## Appendix: Response of the breakdown fluence to changes in an unneutralised implant

### Question

A beam of B$^+$ ions with kinetic energy $E=$ 10000 eV strikes a photoresist film of thickness $d=$ 1000 nm on a grounded wafer. No neutralising electrons are supplied. How does the fluence at dielectric breakdown respond when each of the following changes is made alone?

1. The film thickness is doubled.
2. The beam current density is doubled.
3. The ions arrive with charge state 2 at the same kinetic energy.
4. The electrode that collects the secondary electrons is grounded.
5. The film is thinned to 20 nm.

### Model and reference result

The film is a laterally uniform, ideal insulator without leakage. Its assumed relative permittivity is 3, and it breaks down when the greatest field in it reaches the assumed value $F_{\mathrm{bd}}=$ 3 × 10⁶ V/cm. Ions of charge $Ze$, with $e>0$ and here $Z=1$, stop at the assumed depth $R=$ 50 nm and leave their charge there. Each ion releases $g$ electrons from the film surface, with $g=$ 1.5 assumed. The values of $R$ and $g$ are held fixed during charging and under all five changes.

A planar collector at an assumed distance $L=$ 10 cm has the assumed potential $U_c=$ 1000 V relative to the wafer. In all cases considered, the surface potential up to breakdown is at most $2F_{\mathrm{bd}}d=$ 600 V. This is below $U_c$, so the positive collector draws off every secondary electron. It is also too low to turn back the ions, even for $Z=2$.

Space charge in the gap is left out. The displacement in the gap is then at most $\varepsilon_0U_c/L$, which is a fraction 1.1 × 10⁻⁵ of $\varepsilon F_{\mathrm{bd}}$, where $\varepsilon$ is the film's permittivity. This displacement is dropped.

After a fluence $N$, the surface carries the charge $geN$ per area and the plane at depth $R$ carries $ZeN$. With the field counted positive towards the wafer, Gauss's law gives

$$
F(z)=\frac{eN}{\varepsilon}\times
\begin{cases}
g, & 0<z<R,\\
Z+g, & R<z<d.
\end{cases}
$$

The greatest field lies below the ions. Setting it equal to $F_{\mathrm{bd}}$ gives

$$
N_{\mathrm{bd}}=\frac{\varepsilon F_{\mathrm{bd}}}{e(Z+g)},\qquad R<d .
$$

For the reference case, $N_{\mathrm{bd}}=$ 1.99 × 10¹² cm$^{-2}$. Integrating the field over the film gives the surface potential

$$
V_s=\frac{eN}{\varepsilon}\left[(Z+g)d-ZR\right],
$$

which is 294 V at breakdown.

### Prediction by reasoning

1. **Thicker film: no change in fluence.** The greatest field depends on charge per area. The surface potential rises because the same field extends over a greater length.
2. **Higher current: no change in fluence.** Each ion still adds the charge $(Z+g)e$. The charge arrives twice as fast, so breakdown comes in half the time.
3. **Higher charge state: lower fluence.** The ionic part of the charge doubles, but the part left by secondary electrons stays the same. The fluence therefore falls by less than half.
4. **Grounded collector: higher fluence.** The positive surface pulls secondary electrons back once its potential exceeds their emission energy divided by $e$. From then on, each ion adds $Ze$ instead of $(Z+g)e$.
5. **Film thinner than $R$: higher fluence.** The ions deliver their charge to the grounded wafer. The charge left by secondary electrons alone sets the field in the film.

### Calculation

**Changes 1 and 2.** Neither $d$ nor the current density $J$ enters $N_{\mathrm{bd}}$. Doubling $d$ raises the surface potential at breakdown by $F_{\mathrm{bd}}d$, to 594 V. The ion flux is $J/(Ze)$, so the time to breakdown is

$$
t_{\mathrm{bd}}=\frac{ZeN_{\mathrm{bd}}}{J}.
$$

For an assumed $J=$ 10⁻⁵ A/cm$^2$ this is 0.0319 s. Doubling $J$ reduces it to 0.0159 s.

**Change 3.** The fluence is multiplied by $(1+g)/(2+g)=$ 0.714.

**Change 4.** Let all secondary electrons leave along the surface normal with the assumed energy $W=$ 5 eV. They escape until $eV_s=W$, which occurs at the fluence

$$
N_1=\frac{\varepsilon W}{e^2[(Z+g)d-ZR]} .
$$

After that they return to the surface, while the ions continue to raise $V_s$. Breakdown requires

$$
(Z+g)N_1+Z(N-N_1)=\frac{\varepsilon F_{\mathrm{bd}}}{e},
$$

and hence

$$
N=\frac{\varepsilon F_{\mathrm{bd}}}{Ze}-\frac{g}{Z}N_1 .
$$

The initial stage ends at $N_1=$ 3.38 × 10¹⁰ cm$^{-2}$. It keeps the increase below the factor $(Z+g)/Z=$ 2.50. Since $N_1$ contains $d$, the breakdown fluence now depends on film thickness.

**Change 5.** With $d<R$, the field throughout the film is $geN/\varepsilon$. Thus $N=\varepsilon F_{\mathrm{bd}}/(ge)$, an increase by the factor $(Z+g)/g$.

| Change | Breakdown fluence (cm$^{-2}$) | Ratio to reference |
|---|---:|---:|
| 1. Thickness doubled | 1.99 × 10¹² | 1 |
| 2. Current density doubled | 1.99 × 10¹² | 1 |
| 3. Charge state 2 | 1.42 × 10¹² | 0.714 |
| 4. Collector grounded | 4.92 × 10¹² | 2.47 |
| 5. Film thinner than $R$ | 3.32 × 10¹² | 1.67 |

These values belong to the model film with the assumed parameters. The signs agree with the reasoning in all five cases.

$g$, the number of secondary electrons released per ion, is varied in the plot of the breakdown fluence, with $\varepsilon$ and $F_{\mathrm{bd}}$ held fixed, $d=$ 20 nm for the thin film and $d=$ 1000 nm otherwise, and $W=$ 5 eV for the grounded collector. Throughout the range shown, charge state 2 lowers the fluence, while grounding the collector or thinning the film below $R$ raises it. The larger increase comes from the thin film at small $g$ and from the grounded collector at large $g$, with the crossing close to $g=1$.

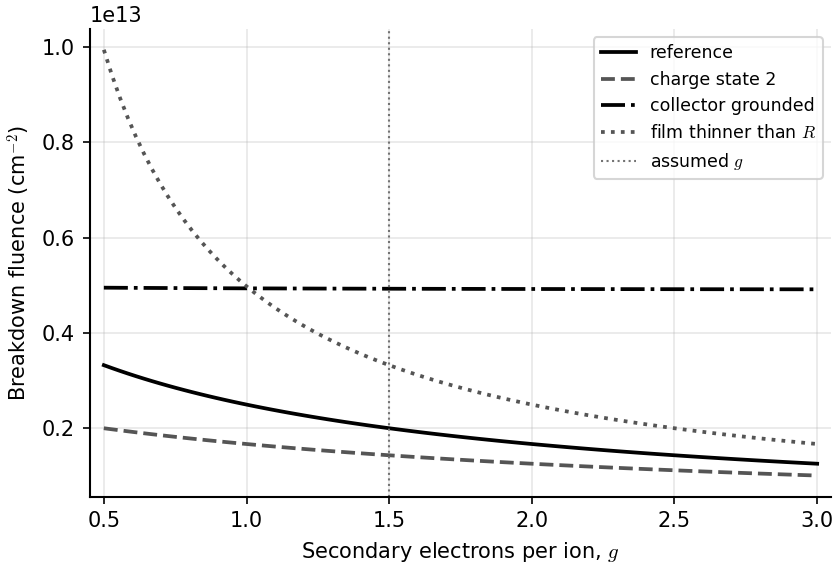

